TIME-DERIVATIVE COUPLING FROM OVERLAPS: FINITE DIFFERENCE AND SATURATION

1. Conventions and the H₃ path

Nuclei follow a given path R(t). Electronic states |I(t)⟩ are real, orthonormal and follow the path. Brackets integrate over electronic coordinates. Time step: Δ. Midpoint of a step: τ = t + Δ/2.

Coupling: T_IJ = ⟨I|∂J/∂t⟩.
Overlap: S_IJ = ⟨I(t)|J(t+Δ)⟩, first index at the old time, second at the new time.

Differentiating ⟨I|J⟩ = δ_IJ gives T_IJ = −T_JI. Hence T_II = 0.

Setting: an H atom meets H₂ in a hydrogen process plasma, and the H₃ trajectory skirts the equilateral geometry. Model: two real electronic states, degenerate at that geometry and split linearly by the two degenerate displacements x and y. In a fixed basis |a⟩, |b⟩, with k > 0 and energies counted from the mean,

H = −k [[x, y], [y, −x]].

Put x = ρ cos φ, y = ρ sin φ, α = φ/2. The eigenstates are

|1⟩ = cos α |a⟩ + sin α |b⟩, energy −kρ,
|2⟩ = −sin α |a⟩ + cos α |b⟩, energy +kρ.

One turn of φ turns the states by half a turn. The slope k sets the gap and drops out of the states.

Path: x = b, y = vs, with b > 0, v > 0 and s = 0 at closest approach. Then

α(s) = ½ arctan(vs/b),
ω(s) = dα/ds = (v/2b) / [1 + (vs/b)²].

Differentiating |1⟩ gives ∂|1⟩/∂t = ω|2⟩. So T_21 = ω and T_12 = −ω.

2. Result

(a) For smooth real states,

T_IJ(τ) = (S_IJ − S_JI)/(2Δ) + O(Δ²).

(b) For two states that turn by θ = α(t+Δ) − α(t) within their own plane, the finite difference is

T_21^FD = (S_21 − S_12)/(2Δ) = sin θ/Δ.

The step average of the coupling is θ/Δ. The relative error against this average is −θ²/6 to leading order.

(c) At a trivial crossing θ → π/2. The finite difference is then 1/Δ, the average is π/(2Δ), and their ratio is 2/π.

Two reference values occur: the midpoint value ω(τ) in (a) and the step average θ/Δ in (b) and (c). They coincide when ω is linear over the step.

3. Route 1: Taylor expansion of a two-time overlap

Step 1. Put g = Δ/2 and define, at fixed τ,

f(g) = ⟨I(τ−g)|J(τ+g)⟩.

Then S_IJ = f(g). Since the states are real,

S_JI = ⟨J(τ−g)|I(τ+g)⟩ = ⟨I(τ+g)|J(τ−g)⟩ = f(−g).

The difference S_IJ − S_JI = f(g) − f(−g) is odd in g. Even powers cancel.

Step 2. The first derivative at g = 0 is

f′(0) = ⟨I|∂J/∂t⟩ − ⟨∂I/∂t|J⟩ = T_IJ − T_JI = 2T_IJ(τ).

Step 3. Taylor's theorem gives

f(g) − f(−g) = 2g f′(0) + (g³/3) f′′′(0) + o(g³).

Divide by 2Δ = 4g:

(S_IJ − S_JI)/(2Δ) = T_IJ(τ) + (Δ²/48) f′′′(0) + o(Δ²).

This is (a), with its error coefficient.

Step 4. Two states. Write α for the old angle and α* for the new one. The explicit vectors give

S_21 = −sin α cos α* + cos α sin α* = sin(α* − α) = sin θ,
S_12 = −cos α sin α* + sin α cos α* = −sin θ.

Half the difference, divided by Δ, is sin θ/Δ. This is (b).

Step 5. The mean of ω over the step is [α(t+Δ) − α(t)]/Δ = θ/Δ. Therefore

T_21^FD/(θ/Δ) = sin θ/θ = 1 − θ²/6 + O(θ⁴).

Step 6. Against the midpoint value the error has a second part. With I = 2 and J = 1,

f(g) = sin[α(τ+g) − α(τ−g)] = sin[2ωg + ω″g³/3 + …],

where ω and ω″ are taken at τ. Hence f′′′(0) = 2ω″ − 8ω³, and Step 3 becomes

T_21^FD = ω + (ω″/24 − ω³/6) Δ² + o(Δ²).

The term in ω″ comes from replacing the midpoint by an average. The term in ω³ comes from replacing the arc θ by its sine.

Step 7. Trivial crossing. Let b → 0 at fixed Δ, with s = 0 inside the step. Before the crossing φ → −π/2, after it φ → +π/2, so α rises from −π/4 to +π/4. Thus θ → π/2 and

|1(t+Δ)⟩ = |2(t)⟩, |2(t+Δ)⟩ = −|1(t)⟩.

The overlaps are S_21 = 1 and S_12 = −1. The finite difference is 1/Δ, and division by π/(2Δ) gives 2/π. This is (c).

4. Route 2: equation of motion of the overlap matrix

Step 1. Let N real states span a fixed N-dimensional space. Inside it

∂|J⟩/∂s = Σ_K |K⟩ T_KJ(s).

Let S(s) have elements ⟨I(t)|J(s)⟩. Projecting on ⟨I(t)| gives

dS/ds = S(s) T(s), S(t) = 1.

Since T is antisymmetric, d(SSᵀ)/ds = S(T + Tᵀ)Sᵀ = 0. So S stays orthogonal.

Step 2. Integrate the equation and insert it into itself:

S(t+Δ) = 1 + ∫T(s)ds + ∬ T(s₁)T(s₂) ds₁ds₂ + O(Δ³),

where t < s₁ < s₂ < t+Δ in the double integral. If M bounds the norm of T, the term of order n is at most (MΔ)ⁿ/n!, which proves the stated remainder.

Step 3. Take the antisymmetric part. The unit matrix drops out, and ∫T ds stays whole. The transpose of T(s₁)T(s₂) is T(s₂)T(s₁), so the double integral leaves

½ ∬ [T(s₁), T(s₂)] ds₁ds₂.

The commutator vanishes at s₁ = s₂. For differentiable T it is O(Δ) over the step, and the area is Δ²/2. This term is O(Δ³).

Step 4. Expansion of T about τ gives ∫T ds = ΔT(τ) + O(Δ³), because the linear term integrates to zero. Collecting terms,

(S − Sᵀ)/2 = ΔT(τ) + O(Δ³).

Division by Δ gives (a) for all pairs at once.

Step 5. Two states. Write T(s) = ω(s) J with

J = [[0, −1], [1, 0]], J² = −1.

The matrices T(s) at different times commute. The solution is S = exp(θJ), with θ = ∫ω ds. Splitting the exponential series into even and odd powers and using J² = −1,

S = cos θ + J sin θ.

Since Jᵀ = −J,

(S − Sᵀ)/(2Δ) = J sin θ/Δ.

Its 21 element is sin θ/Δ, while the same element of the averaged matrix (1/Δ)∫T ds is θ/Δ. This is (b). The odd part of the series, θ − θ³/6 + …, shows the relative error −θ²/6 directly.

Step 6. The ratio sin θ/θ has the derivative (θ cos θ − sin θ)/θ². For 0 < θ < π/2 this is negative, since tan θ > θ. The ratio therefore falls steadily from 1 to 2/π over this range. At the end S = J, the finite difference is 1/Δ, and the average is π/(2Δ). This is (c).

5. What each route assumes

Both routes:
– real orthonormal states;
– signs that are continuous along the path;
– for (b) and (c), two states that stay in one fixed plane.

Route 1, for (a):
– three continuous time derivatives of the states I and J;
– no closure: the derivatives of I and J may point outside any chosen set of states.

Route 2, for (a):
– a finite set of states that spans a fixed space;
– a coupling matrix T with two continuous time derivatives.

For (b), a finite θ is allowed. For (c), the coupling at b = 0 does not exist as a function, since the states jump. The average π/(2Δ) is the limit from b > 0. The order statement (a) holds at fixed b as Δ → 0; the limit b → 0 at fixed Δ lies outside its premises.

Sign premise in detail. A diagonalisation leaves the sign of each real eigenvector free. For |θ| < π/2, continuity requires S_11 > 0 and S_22 > 0. Suppose |1(t+Δ)⟩ alone has the wrong sign. Then S_21 = −sin θ and S_12 = −sin θ, and the finite difference is zero. The whole coupling is lost.

At θ = π/2 both diagonal overlaps vanish and cannot fix signs. The condition det S = +1 excludes a single wrong sign and leaves S = J or S = −J. The two choices correspond to passing the intersection on opposite sides in the limit b → 0.

6. Why the estimate saturates

For normalised states the Cauchy–Schwarz inequality gives |S_IJ| ≤ 1. Hence, for any pair of real states,

|S_IJ − S_JI|/(2Δ) ≤ 1/Δ.

The bound contains no property of the molecule. The model coupling at closest approach, v/(2b), grows without limit as b → 0. The finite difference cannot follow it.

Take one step centred on closest approach, from s = −Δ/2 to s = +Δ/2, and define

u = vΔ/(2b).

The turning angle is

θ = ½[arctan u − arctan(−u)] = arctan u.

Three rates follow:

midpoint coupling: v/(2b) = u/Δ,
step average: arctan(u)/Δ,
finite difference: sin(arctan u)/Δ = u/[Δ√(1+u²)].

Since sin θ < θ < tan θ = u, they stand in descending order. The ratio of finite difference to midpoint coupling is

1/√(1+u²) = 1 − u²/2 + O(u⁴).

Check with Route 1, Step 6: for w = v/b one has ω = w/2 and ω″ = −w³ at closest approach. The error is −w³Δ²/24 − w³Δ²/48 = −w³Δ²/16. Divided by w/2 it is −w²Δ²/8 = −u²/2, as required.

As u → ∞, the ratio to the midpoint coupling tends to 0, while the ratio to the step average tends to 2/π. The factor 2/π belongs to the average.

The comparison of the three rates for one step centred on closest approach is plotted against u, with each rate multiplied by Δ so that no other parameter remains. The curves start together at small u and then separate: the midpoint coupling keeps growing in proportion to u, while the step average bends towards π/2 and the finite difference towards its ceiling of 1.

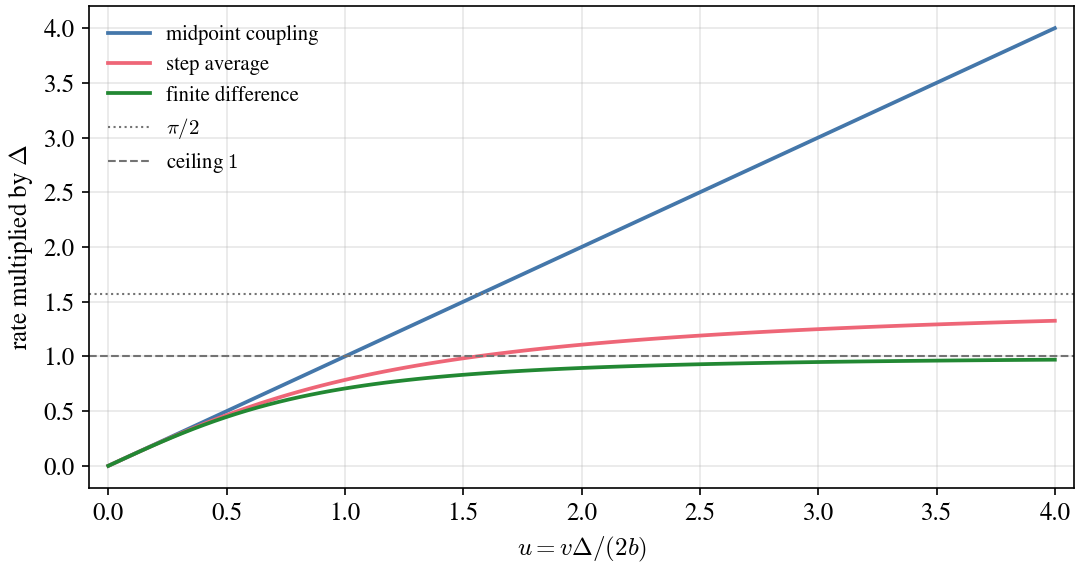

7. Numbers for the model path

Assumed speed in the x, y plane: v = 0.1 Å/fs. Given time step: Δ = 0.5 fs. Four assumed distances of closest approach b are compared. Rates are in fs⁻¹, angles in radians.

b/Å | u | θ | v/(2b) | θ/Δ | sin θ/Δ | sin θ/θ
0.2 | 0.125 | 0.124 | 0.250 | 0.249 | 0.248 | 0.997
0.05 | 0.500 | 0.464 | 1 | 0.927 | 0.894 | 0.965
0.01 | 2.50 | 1.19 | 5 | 2.38 | 1.86 | 0.780
0.001 | 25 | 1.53 | 50 | 3.06 | 2.00 | 0.653

Ceiling 1/Δ: 2 fs⁻¹. Limiting ratio 2/π: 0.637.

Second row in detail. The relative shortfall against the step average is 0.0354; the leading term θ²/6 gives 0.0358. Against the midpoint coupling the shortfall is 0.106. Halving Δ halves u and lowers the latter to 0.0299.

Step for a set tolerance. Let the shortfall against the midpoint coupling be at most ε. From 1/√(1+u²) ≥ 1 − ε,

Δ ≤ (2b/v) √[(1−ε)⁻² − 1].

For ε = 0.01 and b = 0.05 Å the model gives Δ ≤ 0.142 fs. The permitted step is proportional to b and inversely proportional to v.

8. The whole passage

Integrate ω over the full straight path:

∫ω ds = ½[π/2 − (−π/2)] = π/2.

This total is independent of b and v. A distant passage spreads it over many steps; as b → 0 with s = 0 inside a step, that step carries all of it. The finite differences, each multiplied by Δ, sum to Σ sin θ_n. Every θ_n is positive, so this sum is below Σθ_n = π/2.

9. Consequence for the amplitudes

Write the electronic state as Σ_J c_J|J⟩. The time-dependent Schrödinger equation gives

dc_I/dt = −(i/ħ)E_I c_I − Σ_J T_IJ c_J.

At b = 0 the Hamiltonian is −ky [[0, 1], [1, 0]], whose eigenvectors are fixed. A system that enters on the lower state keeps its electronic state up to a phase and leaves on the upper one. The transferred population is 1.

Now use the saturated coupling T = J/Δ, constant over the step, and set the energy terms to zero in this propagation. Then

c(t+Δ) = exp(−J) c(t) = (cos 1 − J sin 1) c(t).

The rotation is by 1 radian instead of π/2. Starting from c = (1, 0), the transferred population is sin² 1 = 0.708. The fraction 0.292 stays on the wrong adiabatic state.

10. Recovering the angle

For two states the same overlap matrix contains the missing information:

S_21 − S_12 = 2 sin θ,
S_11 + S_22 = 2 cos θ.

With continuous signs and |θ| < π, these two equations fix θ, including its quadrant. The quotient θ/Δ is then the step average of T_21 without the sine error. At θ = π/2 it gives π/(2Δ), and the propagation of Section 9 becomes

exp(−πJ/2) = −J,

which transfers the full population.